# Thermal curvature of an isotropic laminate

## Conventions and result

**The body.** A flat plate of thickness $h$ and plan area $S$ consists of bonded layers. The $z$ axis points upward, and the side walls are parallel to it. Each layer is isotropic and linearly elastic, with constant Young's modulus $E>0$, Poisson ratio $-1<\nu<1/2$ and expansion coefficient $\alpha$. Starting from a stress-free state, the temperature changes uniformly by $\Delta T$. No external load acts, and strains and rotations are small. With the free thermal strain $e(z)=\alpha\Delta T$, Hooke's law is

$$\varepsilon_{ij}=\frac{(1+\nu)\sigma_{ij}-\nu\sigma_{kk}\delta_{ij}}{E}+e\,\delta_{ij}.\tag{1}$$

**The five moments.** Write $Y(z)=E/(1-\nu)$ for the biaxial modulus. With any origin of $z$ and integrals over the whole thickness, define

$$(A,B,D)=\int Y\,(1,z,z^2)\,dz,\qquad (N_T,M_T)=\int Ye\,(1,z)\,dz.$$

**The sign.** Curvature is $\kappa=-\partial^2w/\partial x^2$, where $w$ is the upward displacement. A positive $\kappa$ is a dome, with the rim below the centre. The result to be derived is

$$\boxed{\kappa=\frac{AM_T-BN_T}{AD-B^2}}\tag{2}$$

**The denominator is positive.** Put $z_n=B/A$ and $\zeta=z-z_n$. Expanding the integrands gives

$$\int Y\zeta\,dz=0,\qquad \int Y\zeta^2dz=D-\frac{B^2}{A},\qquad \int Ye\zeta\,dz=M_T-\frac{BN_T}{A}.\tag{3}$$

Since $Y>0$, the second integral is positive, and so is $AD-B^2$.

## Route 1: compatibility and equilibrium

**Where the biaxial modulus comes from.** Seek a stress field that is independent of $x$ and $y$ and unchanged by rotation about $z$. It has no shear components, and $\sigma_{xx}=\sigma_{yy}=\sigma(z)$. Equilibrium reduces to $d\sigma_{zz}/dz=0$. Because $\sigma_{zz}$ is continuous at the interfaces and zero on the faces, it vanishes throughout. Equation (1) then gives

$$\varepsilon_{xx}=\varepsilon_{yy}\equiv\varepsilon(z)=\frac{\sigma}{Y}+e,\qquad \varepsilon_{zz}=e-\frac{2\nu\sigma}{E}.$$

The factor $1-\nu$ in $Y$ arises because, by (1), each in-plane stress $\sigma$ adds a strain $-\nu\sigma/E$ in the other in-plane direction.

**Why the strain is linear in height.** Strains that derive from a displacement obey the compatibility condition

$$\frac{\partial^2\varepsilon_{xx}}{\partial z^2}+\frac{\partial^2\varepsilon_{zz}}{\partial x^2}=2\frac{\partial^2\varepsilon_{xz}}{\partial x\,\partial z}.$$

Here it reads $\varepsilon''=0$, so $\varepsilon=\varepsilon_0+\kappa z$ within each layer. Up to a rigid motion, the displacements along $x$, $y$ and $z$ are

$$u=x(\varepsilon_0+\kappa z),\quad v=y(\varepsilon_0+\kappa z),\quad w=-\frac{\kappa}{2}(x^2+y^2)+\int^z\varepsilon_{zz}\,dz'.\tag{4}$$

The quadratic term in $w$ cancels the shear that $\partial u/\partial z=\kappa x$ and $\partial v/\partial z=\kappa y$ would otherwise produce. It also identifies the strain gradient $\kappa$ as the curvature.

**Why one line serves all layers.** A rigid motion changes neither the stretch of an interface nor the quadratic part of $w$. Continuity of displacement therefore makes both $\varepsilon$ and $\kappa$ equal on the two sides of each interface. One pair $\varepsilon_0,\kappa$ describes the whole stack, and

$$\sigma(z)=Y(z)\,[\varepsilon_0+\kappa z-e(z)].\tag{5}$$

The in-plane strain is continuous, whereas the stress can jump with $Y$ and $e$.

**The edge fixes the constants.** On a side wall with outward normal $\mathbf n$, this field carries the traction $\sigma(z)\mathbf n$. Replace the condition of zero traction at each height by zero force and zero moment per unit length of edge: $\int\sigma\,dz=0$ and $\int\sigma z\,dz=0$. Inserting (5) gives

$$A\varepsilon_0+B\kappa=N_T,\qquad B\varepsilon_0+D\kappa=M_T.$$

Multiply the second equation by $A$ and subtract $B$ times the first. This leaves $(AD-B^2)\kappa=AM_T-BN_T$, which is (2). Back-substitution gives

$$\varepsilon_0=\frac{DN_T-BM_T}{AD-B^2}.\tag{6}$$

**The plane $z_n$ still stretches.** Dividing the force equation by $A$ gives $\varepsilon(z_n)=N_T/A$. The strain on this plane is the stiffness-weighted mean of the free thermal strains.

## Route 2: virtual work with a bending test field

**Begin with the unknown three-dimensional state.** Let $\sigma_{ij}$ and $\varepsilon_{ij}$ now solve the full problem, with zero traction at every point of the surface, side walls included. They may depend on all three coordinates and contain shear and transverse stress. The principle of virtual work states that

$$\int\sigma_{ij}\,\varepsilon^*_{ij}\,dV=0\tag{7}$$

for the strain $\varepsilon^*_{ij}$ of any continuous, piecewise smooth displacement. Interface terms cancel because traction and test displacement are both continuous.

**Choose the test field.** Omitting an arbitrary constant amplitude, take

$$u^*=x\zeta,\qquad v^*=y\zeta,\qquad w^*=-\frac{x^2+y^2}{2}-\int^z\frac{2\nu}{1-\nu}\,\zeta\,dz'.$$

The integral keeps $w^*$ continuous where $\nu$ jumps. The shear strains vanish, $\varepsilon^*_{xx}=\varepsilon^*_{yy}=\zeta$, and $\varepsilon^*_{zz}=-2\nu\zeta/(1-\nu)$. Equation (7) becomes

$$\int\zeta\left[\sigma_{xx}+\sigma_{yy}-\frac{2\nu}{1-\nu}\sigma_{zz}\right]dV=0.$$

**The unknown stresses drop out together.** Add the $xx$ and $yy$ components of (1) and multiply by $Y$:

$$Y(\varepsilon_{xx}+\varepsilon_{yy}-2e)=\sigma_{xx}+\sigma_{yy}-\frac{2\nu}{1-\nu}\sigma_{zz}.$$

The right side is the bracket above, whatever the value of $\sigma_{zz}$. Define the mean in-plane strain at height $z$,

$$\bar\varepsilon(z)=\frac{1}{2S}\int(\varepsilon_{xx}+\varepsilon_{yy})\,dS.$$

Dividing the virtual-work equation by $2S$ then gives

$$\int Y\zeta\,\bar\varepsilon\,dz=\int Y\zeta\,e\,dz.\tag{8}$$

**A general deformation needs a definition of curvature.** Define the mean curvature $\bar\kappa$ as the slope of the straight line that best fits $\bar\varepsilon(z)$ with weight $Y$. That is, minimise $\int Y(\bar\varepsilon-b-\bar\kappa\zeta)^2dz$ over $b$ and $\bar\kappa$. The first relation in (3) decouples the two unknowns, so

$$\bar\kappa=\frac{\int Y\zeta\,\bar\varepsilon\,dz}{\int Y\zeta^2dz}.$$

By (8), the known $e$ can replace the unknown $\bar\varepsilon$ in the numerator. The other two relations in (3) then give

$$\bar\kappa=\frac{M_T-BN_T/A}{D-B^2/A}=\frac{AM_T-BN_T}{AD-B^2}.$$

This is (2), obtained without solving for the stress.

**What the mean measures.** For a disc of radius $R$, the divergence theorem gives $\bar\varepsilon(z)=\bar u_r(z)/R$, where $\bar u_r$ is the radial displacement averaged round the rim. Hence $\bar\kappa R$ is the fitted tilt of the side wall. For the field (4), $\bar\varepsilon=\varepsilon_0+\kappa z$, so the two definitions of curvature coincide.

## What each route assumes

**Shared premises.** Both routes use bonded layers, linear elasticity with constant properties, a flat stress-free initial state, uniform $\Delta T$ and no external load. Neither requires equal Poisson ratios or a layer much thinner than the others.

**Route 1** assumes a laterally uniform, equibiaxial stress and satisfies the edge condition through its resultants. Applying it to a plate with free side walls invokes Saint-Venant's principle for the remaining self-equilibrated traction. The premise is that the disturbance caused by this traction decays inward over a length small compared with the width of the plate, and that the point considered lies many such lengths from the edge. In return, the route gives the local shape (4) and the stress (5).

**Route 2** assumes that an equilibrium state of finite elastic energy exists. It needs neither plane stress nor Saint-Venant's principle, and it holds for any outline and any ratio of width to thickness. Its result is one weighted average of the deformation, which does not determine the local shape or stress.

**Small rotations restrict the bow.** Both routes omit the term $\tfrac12(\partial w/\partial r)^2$ from the radial strain. For a disc, (4) gives the centre-to-rim bow $\delta=\kappa R^2/2$, and the omitted term at the rim is $\kappa^2R^2/2$. Its ratio to the strain difference $\kappa h$ across the stack is $\delta/h$. It is therefore small beside that difference when $|\delta|\ll h$.

## Applying the result

**The origin cancels.** Let layer $i$ have thickness $t_i$, mid-height $c_i$ and stiffness $a_i=Y_it_i$. Then

$$A=\sum a_i,\quad B=\sum a_ic_i,\quad D=\sum a_i\left(c_i^2+\frac{t_i^2}{12}\right),\quad N_T=\sum a_ie_i,\quad M_T=\sum a_ie_ic_i.$$

Combining the terms $(i,j)$ and $(j,i)$ in the products turns (2) into

$$\kappa=\frac{\sum_{i<j}a_ia_j(e_j-e_i)(c_j-c_i)}{A\sum_i a_it_i^2/12+\sum_{i<j}a_ia_j(c_j-c_i)^2}.\tag{9}$$

Heights and thermal strains enter as differences. Moving the origin, or adding a constant to every $\alpha$, leaves $\kappa$ unchanged. For a film f on top of a substrate s, the term of first order in $t_f$ is Stoney's relation, $\kappa=6Y_ft_f(e_f-e_s)/(Y_st_s^2)$.

**A silicon (001) wafer qualifies.** On its cube axes, a cubic crystal relates normal stresses to normal strains as (1) does, with

$$\nu=\frac{C_{12}}{C_{11}+C_{12}},\qquad Y=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.$$

The shear constant enters neither route, since (4) and the test field have no shear strain. The compiled values are $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018), and $\alpha$ = 2.6 ppm/K at 293 K (Kaye and Laby). They are held constant here.

**A moulded wafer.** Take silicon of radius 100 mm with mould compound below and a polymer redistribution layer above. The mould has the assumed values $E$ = 15 GPa, $\nu$ = 0.25 and $\alpha$ = 10 ppm/K. The polymer has the assumed values $E$ = 3 GPa, $\nu$ = 0.35 and $\alpha$ = 50 ppm/K. The results below belong to this model, cooled by 25 K from its stress-free state.

With the origin at the silicon mid-plane, $A$ = 1.327 × 10⁸ N/m, $B$ = −808.0 N, $D$ = 6.071 N m, $N_T$ = −9050 N/m and $M_T$ = 0.1850 N. Equation (2) gives $\kappa$ = 0.0214 m⁻¹. This is a dome with a bow of 107 µm, for which $\delta/h$ = 0.13. Equations (5) and (6) give the stresses, with tension positive:

| Layer | $t$ (µm) | $Y$ (GPa) | $\sigma$ at bottom (MPa) | $\sigma$ at top (MPa) |
|---|---|---|---|---|
| 3, polymer | 10 | 4.62 | 5.49 | 5.49 |
| 2, silicon | 725 | 180 | −1.95 | 0.846 |
| 1, mould | 100 | 20 | 3.44 | 3.48 |

**The redistribution layer can cancel the bow.** The numerator of (9) vanishes when

$$a_1a_2(\alpha_2-\alpha_1)(t_1+t_2)+Y_3t_3\left[a_2(\alpha_3-\alpha_2)(t_2+t_3)+a_1(\alpha_3-\alpha_1)(t_1+2t_2+t_3)\right]=0.$$

In the model $\alpha_2<\alpha_1<\alpha_3$, so the first term is negative and the second rises from zero with $t_3$. There is one positive root, $t_3$ = 68.5 µm. Since $\Delta T$ has cancelled, this thickness gives the model wafer zero curvature for any uniform temperature change within the premises.

All three curves of the bow $\delta=\kappa R^2/2$ against $t_3$ cross zero at this one thickness, because $\Delta T$ only scales them. They show the wafer of radius 100 mm cooled by 25 K, cooled by 12.5 K and heated by 25 K, with the silicon held at 725 µm and the mould at 100 µm. On cooling, a thinner polymer layer leaves a dome ($\delta>0$) and a thicker one a bowl, while heating reverses both signs.

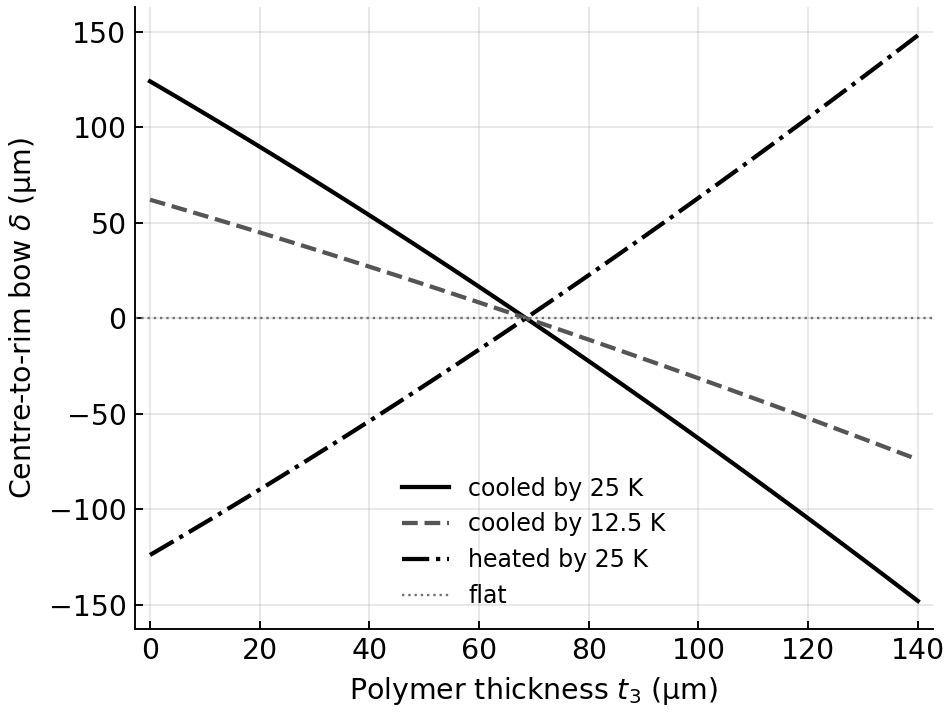

